# Subtracting trapped charge from a photoconductance lifetime

Light generates electron–hole pairs in a p-type wafer at a rate $G$. Traps hold some of the electrons, and neutrality then keeps an equal number of extra holes in the wafer. Those holes conduct, so an analysis that assumes equal free densities infers

$$\Delta n_{app}=\Delta n+b\,n_t,$$

where $\Delta n$ is the free excess electron density, $n_t$ the trapped density and $b$ the holes' share of the summed mobilities. The curves come from a uniform steady-state model in which the traps exchange electrons only with the conduction band.

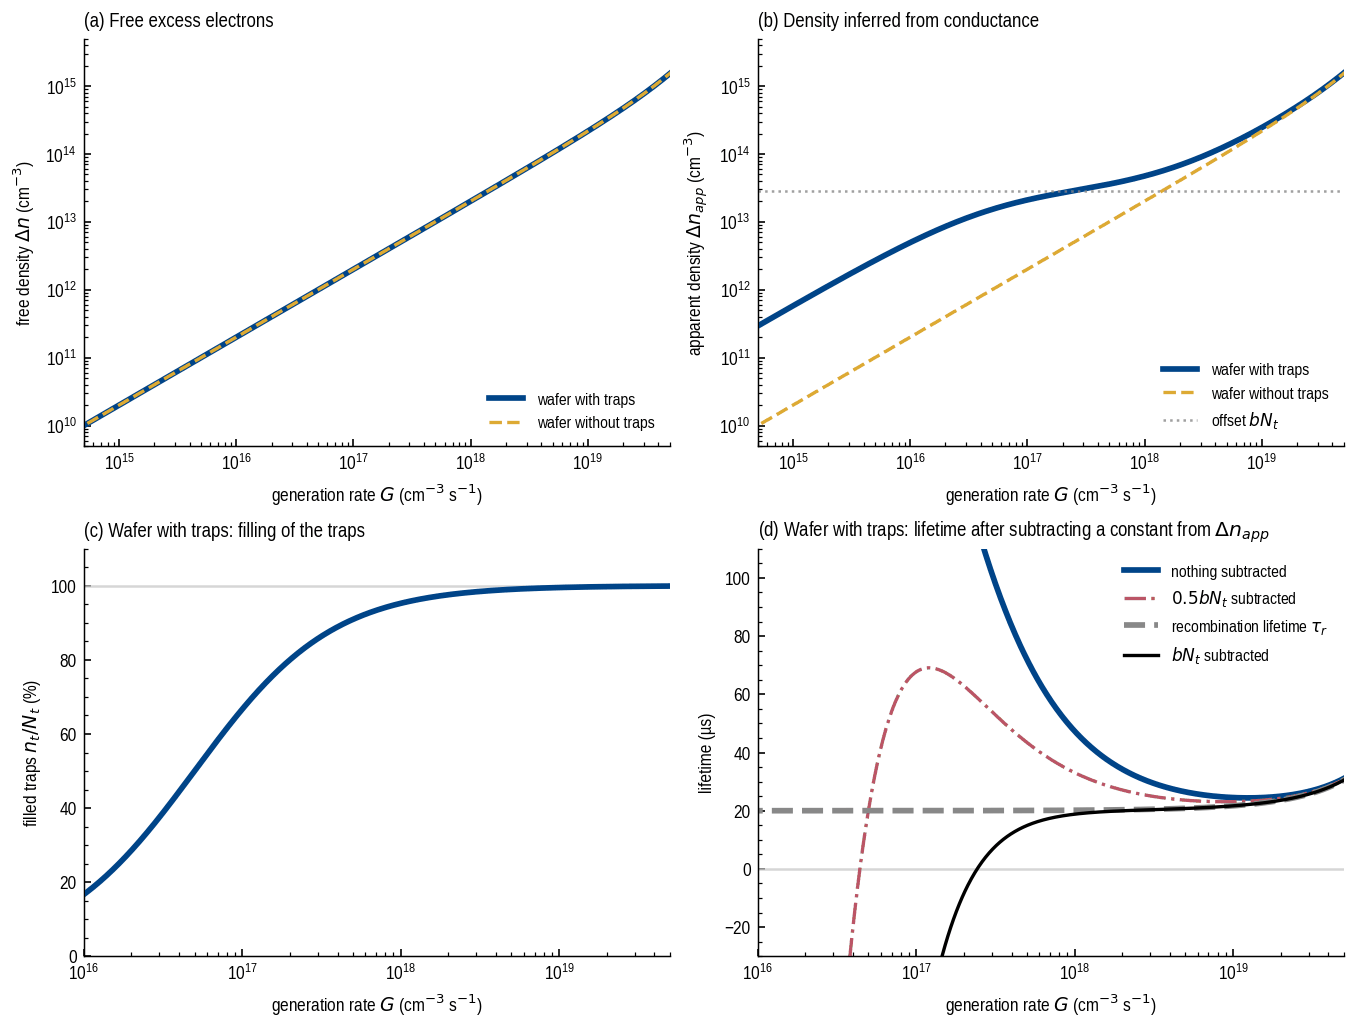

## Why a constant can work

In steady state, traps release electrons as fast as they capture them. Recombination alone must balance generation, so $\Delta n=G\tau_r$, with $\tau_r$ the recombination lifetime. Traps could alter $\tau_r$ only through their extra holes, which are at most 1% of the holes present in the dark. The two curves in (a) therefore all but coincide, while in (b) the holes lift the blue curve by $b\,n_t$. Once the $N_t$ traps per volume are full, this lift is the constant $bN_t$.

## What the setting does

Subtract $s\,bN_t$ and divide by $G$:

$$\tau_s=\tau_r+\frac{bN_t}{G}\left(\frac{n_t}{N_t}-s\right).$$

The setting $s$ is thus a guess at the trap filling. Find where the red curve in (d) crosses the grey one, then read (c) at the same $G$: the filling there is the chosen $s$. The agreement holds at that crossing, not along the curve.

At $G=10^{18}$ cm⁻³ s⁻¹, (c) shows about 95% filling. With $bN_t\approx2.9\times10^{13}$ cm⁻³, the error is about $+13$ µs for $s=0.5$ and $-1.4$ µs for $s=1$, matching the gaps in (d).

More light also helps the two settings differently. With nearly full traps and nearly constant $\tau_r$, the empty fraction falls as $1/G$. Doubling $G$ then roughly halves the error for $s=0.5$, but quarters it for $s=1$.

Towards weak light, $s=1$ removes holes that are not there. Where the blue curve in (b) meets the dotted line, the subtraction leaves nothing, and at that same $G$ the black curve in (d) passes through zero.